**Lecturer.** Take one vibration mode with displacement $x$ whose stiffness is modulated at twice the frequency $\omega$ of the expected motion:

$$\ddot x+\frac{\omega_0}{Q}\dot x+\omega_0^2\,[1+h\cos 2\omega t]\,x+\alpha x^3=0 .$$

Here $\omega_0$ is the angular frequency without modulation, $Q$ the quality factor, $h>0$ the relative stiffness modulation and $\alpha>0$ the cubic restoring force per unit mass and per cube of displacement. No force acts at $x=0$.

**Student.** Then $x=0$ solves the equation. Why should anything move at all?

**Lecturer.** Because a solution can exist and still be unstable. We first need an equation for the slowly changing amplitude.

## Problem 1: The slow equation

Write $x=\mathrm{Re}(Ae^{i\omega t})$ and $\dot x=\mathrm{Re}(i\omega Ae^{i\omega t})$. Let $\delta=\omega-\omega_0$, and let $h$, $1/Q$, $|\delta|/\omega_0$ and $\alpha|A|^2/\omega_0^2$ all be of one small order $\varepsilon$. Find $\dot A$ to first order in $\varepsilon$.

### Solution

**Student.** You prescribe both $x$ and $\dot x$. Are they compatible?

**Lecturer.** They are if $\mathrm{Re}(\dot Ae^{i\omega t})=0$. The complex $A$ holds two real unknowns, so it can carry both $x$ and $\dot x$. Differentiating $\dot x$ and using this condition gives

$$\ddot x=i\omega\dot Ae^{i\omega t}-\omega^2x .$$

The equation of motion becomes

$$i\omega\dot Ae^{i\omega t}=(\omega^2-\omega_0^2)x-\frac{\omega_0}{Q}\dot x-h\omega_0^2x\cos2\omega t-\alpha x^3 .$$

Every term on the right is of order $\varepsilon$, so $A$ changes by order $\varepsilon$ in one period. Multiply by $e^{-i\omega t}$ and average over a period with $A$ held fixed; the error is of order $\varepsilon^2$. The averages are

$$\langle xe^{-i\omega t}\rangle=\frac A2,\qquad \langle\dot xe^{-i\omega t}\rangle=\frac{i\omega A}{2},$$

$$\langle x\cos2\omega t\,e^{-i\omega t}\rangle=\frac{A^*}{4},\qquad \langle x^3e^{-i\omega t}\rangle=\frac38|A|^2A .$$

**Student.** Where does the conjugate $A^*$ come from?

**Lecturer.** From the part $\tfrac12A^*e^{-i\omega t}$ of $x$. The factor $\tfrac12e^{2i\omega t}$ in the modulation lifts it to $e^{i\omega t}$, the frequency that the average selects.

Now divide by $i\omega$. To first order $(\omega^2-\omega_0^2)/(2\omega)=\delta$, and $\omega$ may be replaced by $\omega_0$ in the small coefficients. With

$$\gamma=\frac{\omega_0}{2Q},\qquad g=\frac{h\omega_0}{4},\qquad \kappa=\frac{3\alpha}{8\omega_0},$$

the result is

$$\boxed{\dot A=-(\gamma+i\delta)A+igA^*+i\kappa|A|^2A}$$

## Problem 2: When does rest become unstable?

Find the condition under which a very small vibration grows.

### Solution

**Lecturer.** Put $A=u+iv$ and drop the cubic term, which is of third order in the small vibration:

$$\dot u=-\gamma u+(g+\delta)v,\qquad \dot v=(g-\delta)u-\gamma v .$$

A solution proportional to $e^{\lambda t}$ requires

$$(\lambda+\gamma)^2=g^2-\delta^2,\qquad \lambda=-\gamma\pm\sqrt{g^2-\delta^2}.$$

One root is positive when $g^2>\gamma^2+\delta^2$. For $g>\gamma$ define

$$S=\sqrt{g^2-\gamma^2}=\sqrt{\left(\frac{h\omega_0}{4}\right)^2-\left(\frac{\omega_0}{2Q}\right)^2}.$$

Rest is then unstable for $|\delta|<S$ and stable for $|\delta|>S$.

**Student.** What if the modulation is weak but I tune it perfectly?

**Lecturer.** At $\delta=0$ growth still requires $g>\gamma$, which means $h>2/Q$. Below that value both roots have negative real parts at every detuning.

## Problem 3: What stops the growth?

For $g>\gamma$, find all steady vibrations with $a=|A|>0$.

### Solution

**Student.** Here is my objection. Linear damping removes energy in proportion to $a^2$, and the modulation supplies energy in proportion to $a^2$ at a given phase. If supply wins at small amplitude, how can it fail to win at large amplitude?

**Lecturer.** The phase does not stay put. Insert $A=ae^{i\varphi}$, so that $x=a\cos(\omega t+\varphi)$, and separate real and imaginary parts:

$$\dot a=a\,(-\gamma+g\sin2\varphi),\qquad \dot\varphi=-\delta+g\cos2\varphi+\kappa a^2 .$$

The supply depends on $\sin2\varphi$. The cubic term enters the phase equation through $\kappa a^2$, so a growing amplitude turns the phase. A steady state has the phase at which supply equals loss:

$$\sin2\varphi=\frac{\gamma}{g}=\frac{2}{hQ}.$$

**Student.** So damping fixes the phase, and the amplitude follows from the other equation?

**Lecturer.** Yes. It reads $\kappa a^2=\delta-g\cos2\varphi$. The sine leaves two signs for the cosine, $g\cos2\varphi=\mp S$, hence

$$\kappa a^2=\delta\pm S .$$

The upper sign gives a vibration for $\delta>-S$, the lower sign for $\delta>S$. For the upper sign, inserting $\kappa$ gives

$$\boxed{a^2=\frac{8\omega_0}{3\alpha}\left[\omega-\omega_0+\sqrt{\left(\frac{h\omega_0}{4}\right)^2-\left(\frac{\omega_0}{2Q}\right)^2}\,\right]}$$

**Student.** And how many vibrations is that?

**Lecturer.** Two. Sine and cosine fix $2\varphi$ up to multiples of $2\pi$, so $\varphi$ is fixed up to multiples of $\pi$. With $\cos2\varphi<0$,

$$\varphi=\frac\pi2-\frac12\arcsin\frac{2}{hQ}\quad\text{or}\quad \varphi=\frac{3\pi}2-\frac12\arcsin\frac{2}{hQ}.$$

The two motions are $x(t)$ and $-x(t)$. The modulation repeats after half a vibration period, and a shift by that time turns one motion into the other.

## Problem 4: Which branch is stable?

Test both signs in $\kappa a^2=\delta\pm S$ against small disturbances.

### Solution

**Student.** Couldn't the larger amplitude be the unstable one?

**Lecturer.** Let us compute. Disturb the steady state by $\Delta a$ and $\Delta\varphi$. Since $g\sin2\varphi=\gamma$ there, the linearised equations are

$$\frac{d}{dt}\begin{pmatrix}\Delta a\\ \Delta\varphi\end{pmatrix}=\begin{pmatrix}0&2ga\cos2\varphi\\ 2\kappa a&-2\gamma\end{pmatrix}\begin{pmatrix}\Delta a\\ \Delta\varphi\end{pmatrix}.$$

The two rates add up to $-2\gamma$, and their product is the determinant

$$D=-4\kappa ga^2\cos2\varphi .$$

On the upper branch $g\cos2\varphi=-S$, so $D=4\kappa a^2S>0$. A negative sum with a positive product means that both rates have negative real parts: the upper branch is stable. On the lower branch $D=-4\kappa a^2S<0$, so one rate is positive and the branch is unstable.

**Student.** For $\delta>S$ you told me that rest is stable too. Which state wins?

**Lecturer.** The starting point decides. For $\delta>S$ there are three stable states: rest and the two opposite vibrations. For $|\delta|<S$ rest is unstable, and the two vibrations are the stable states.

## Problem 5: Must the motion settle?

Let $|\delta|<S$. Show that a disturbed drum at rest ends in one of the two vibrations, unless the disturbance lies exactly on a trajectory that leads back to rest.

### Solution

**Student.** This is what bothers me. Local stability says nothing about a start far away. Could the amplitude run off, or pulse for ever?

**Lecturer.** We rule out both. With the cubic term kept and $r^2=u^2+v^2$,

$$\dot u=-\gamma u+(g+\delta-\kappa r^2)v,\qquad \dot v=-\gamma v+(g-\delta+\kappa r^2)u .$$

For the first worry, consider

$$W=\frac{\kappa r^4}{4}-\frac{(\delta+g)v^2+(\delta-g)u^2}{2}.$$

Its rate of change along the motion is

$$\dot W=\gamma\left[(\delta+g)v^2+(\delta-g)u^2-\kappa r^4\right]\le\gamma r^2\left(|\delta|+g-\kappa r^2\right).$$

So $W$ falls wherever $\kappa r^2>|\delta|+g$. Since $W$ grows without limit as $r\to\infty$, the motion stays bounded.

**Student.** And the pulsing?

**Lecturer.** Pulsing would be a closed loop in the $(u,v)$ plane. The divergence of the flow is

$$\frac{\partial\dot u}{\partial u}+\frac{\partial\dot v}{\partial v}=-2\gamma .$$

No flow crosses a loop made of trajectories, so the divergence theorem demands that the integral of the divergence over the enclosed area vanish. It equals $-2\gamma$ times that area, which is not zero. Hence there is no such loop, including loops that pass through steady points.

By the Poincaré–Bendixson theorem, a bounded motion in the plane with finitely many steady points and no such loops tends to a steady point. For $|\delta|<S$ these are rest and the two vibrations. Rest has one positive and one negative rate, so two trajectories lead into it. Every other start away from rest ends in one of the vibrations.

**Student.** Which one?

**Lecturer.** The slow equation keeps its form under $A\to-A$. If a start $A$ leads to one vibration, the start $-A$ leads to the other.

## Problem 6: From laser power to stiffness modulation

A flat graphene drum is heated by a laser. Its absorbed power is a constant mean plus $P_1\cos2\omega t$, with a mean of at least $P_1$. Model the drum as a membrane with fixed edge, areal mass $\rho$ and uniform tension $N$ per unit length. Its temperature deviation $\theta$ from the mean value obeys $C\dot\theta+G\theta=P_1\cos2\omega t$, and $N=N_0+b\theta$ with $b>0$. The absorbed power does not depend on the displacement. Find $h$.

### Solution

**Student.** Heating is no force. How does it enter the equation of motion?

**Lecturer.** Through the tension. For small deflection $z$, without damping, $\rho\ddot z=N(t)\nabla^2z$. Put $z=x(t)\psi$, where the mode shape has $\psi=1$ at the centre and satisfies $\nabla^2\psi=-k^2\psi$. The fixed edge determines $k$, independently of $N$. Then

$$\ddot x+\frac{k^2N(t)}{\rho}x=0,\qquad \omega_0^2=\frac{k^2N_0}{\rho}.$$

The relative stiffness change is therefore $b\theta/N_0$. Damping and the cubic term of the mode are added as in the opening equation, and $x$ is the displacement of the centre.

**Student.** But the temperature lags behind the laser. Doesn't that spoil the phase condition?

**Lecturer.** The periodic solution of the heat equation is

$$\theta=\frac{P_1\cos(2\omega t-\chi)}{\sqrt{G^2+4\omega^2C^2}},\qquad \tan\chi=\frac{2\omega C}{G}.$$

Counting time from $t=\chi/(2\omega)$ removes the lag from the modulation. It shifts the phase of both vibrations by $-\chi/2$ relative to the laser and leaves their amplitude and their separation by $\pi$ unchanged. Thus

$$\boxed{h=\frac{bP_1}{N_0\sqrt{G^2+4\omega^2C^2}}}$$

**Student.** And if heating slackens the drum instead?

**Lecturer.** Then $b<0$, and $|b|$ replaces $b$ in $h$. The extra minus sign is a further shift of the modulation phase by $\pi$, again absorbed in the origin of time.

## Problem 7: The driven drum

The model drum has these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $\omega_0/2\pi$ | 20 MHz |
| $Q$ | 400 |
| $\alpha$ | 4 × 10³¹ m⁻² s⁻² |
| $N_0$ | 0.05 N/m |
| $b$ | 2 × 10⁻³ N/(m K) |
| $C$ | 5 × 10⁻¹⁴ J/K |
| $G$ | 10⁻⁶ W/K |

The absorbed power is modulated with $P_1=$ 4 × 10⁻⁶ W, and $\omega$ lies above $\omega_0$ by $\delta/2\pi=$ 20 kHz. Find the amplitude. Then find what happens when $P_1$ is slowly raised from zero and lowered again, at constant mean power and constant $\omega$.

### Solution

**Lecturer.** Start with the temperature. Its modulation amplitude is 0.317 K, which gives $h=$ 0.0127. The threshold $2/Q$ is 0.00500, so the modulation exceeds it.

**Student.** Exceeding the threshold isn't enough. We are detuned.

**Lecturer.** Right, so compare $\delta$ with $S$. We have $S/2\pi=$ 58.3 kHz, which is larger than the detuning. Rest is unstable, and by Problem 5 the disturbed drum goes to one of the two vibrations. Their amplitude is

$$a=\sqrt{\frac{8\omega_0}{3\alpha}(\delta+S)},$$

which is **2.03 nm** at the centre of the drum. With time counted as in Problem 6, the phases are 78.4° and 258°.

**Student.** Does this respect the assumption of small ratios?

**Lecturer.** Check all four: $h=$ 0.0127, $1/Q=$ 0.00250, $\delta/\omega_0=$ 0.00100 and $\alpha a^2/\omega_0^2=$ 0.0104. The largest of them is 0.0127.

**Student.** Now the ramp. I'd expect the vibration to start and stop at the same power.

**Lecturer.** It doesn't, because $\delta>0$. Since $g=h\omega_0/4$ is proportional to $P_1$,

$$P_1=\frac{4N_0\,g}{b\,\omega_0}\sqrt{G^2+4\omega^2C^2}.$$

On the way up the drum stays at rest until rest loses its stability at $g=\sqrt{\gamma^2+\delta^2}$. This happens at

$$P_\uparrow=\frac{4N_0}{b\,\omega_0}\sqrt{\gamma^2+\delta^2}\,\sqrt{G^2+4\omega^2C^2},$$

or 2.02 × 10⁻⁶ W. There $S=\delta$, so the vibration that takes over has $a=\sqrt{2\delta/\kappa}$, or 1.45 nm.

**Student.** And on the way down?

**Lecturer.** The upper branch stays stable as long as $S>0$, that is, down to $g=\gamma$:

$$P_\downarrow=\frac{2N_0}{bQ}\sqrt{G^2+4\omega^2C^2},$$

or 1.58 × 10⁻⁶ W. As this power is approached, the amplitude tends to $\sqrt{\delta/\kappa}$, or 1.03 nm. Below it $\dot a\le-(\gamma-g)a$, so every vibration decays to rest.

Which vibrations can be steady at a given laser power? The curve gives the $P_1$ that each amplitude $a>0$ requires, with $\delta/2\pi$ fixed at 20 kHz and the drum parameters as in the table. Read it along a horizontal line: between $P_\downarrow$ and $P_\uparrow$ the line meets an unstable vibration to the left of $a=\sqrt{\delta/\kappa}$ and a stable one to the right, above $P_\uparrow$ it meets only the stable one, and below $P_\downarrow$ it meets none.

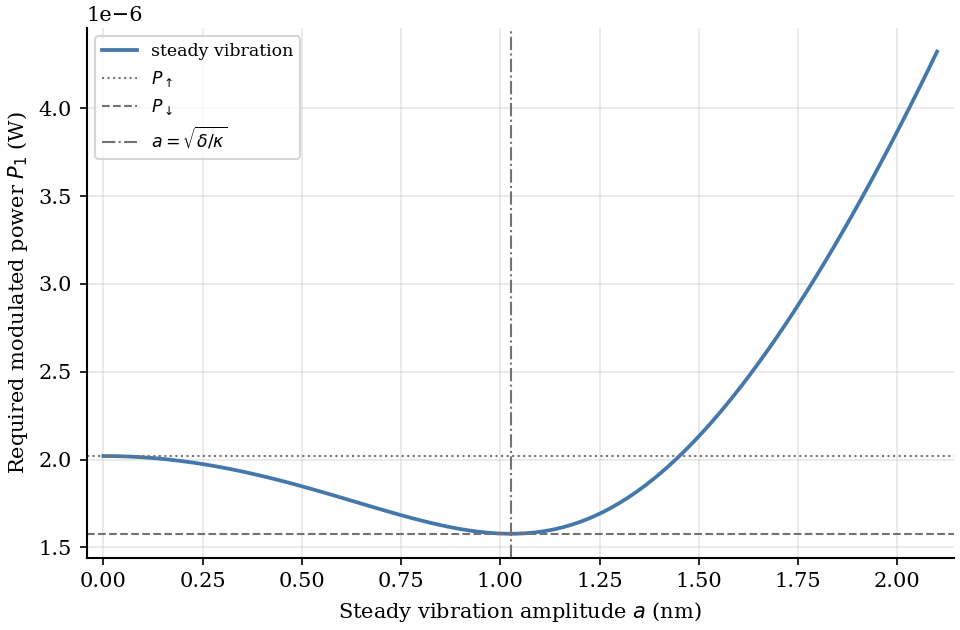

| Range of $P_1$ | Power rising | Power falling |
|---|---|---|
| below $P_\downarrow$ | rest | rest |
| between $P_\downarrow$ and $P_\uparrow$ | rest | vibration |
| above $P_\uparrow$ | vibration | vibration |

**Student.** So between the two powers the drum remembers whether it was vibrating, and while it vibrates it also holds one of two phases?

**Lecturer.** Yes. The first memory comes from the coexistence of rest and vibration, the second from the symmetry $A\to-A$. The amplitude is the same for both phases:

$$a^2=\frac{8\omega_0}{3\alpha}\left[\delta+\sqrt{\left(\frac{h\omega_0}{4}\right)^2-\left(\frac{\omega_0}{2Q}\right)^2}\,\right],\qquad h>\frac2Q,\quad \delta>-S .$$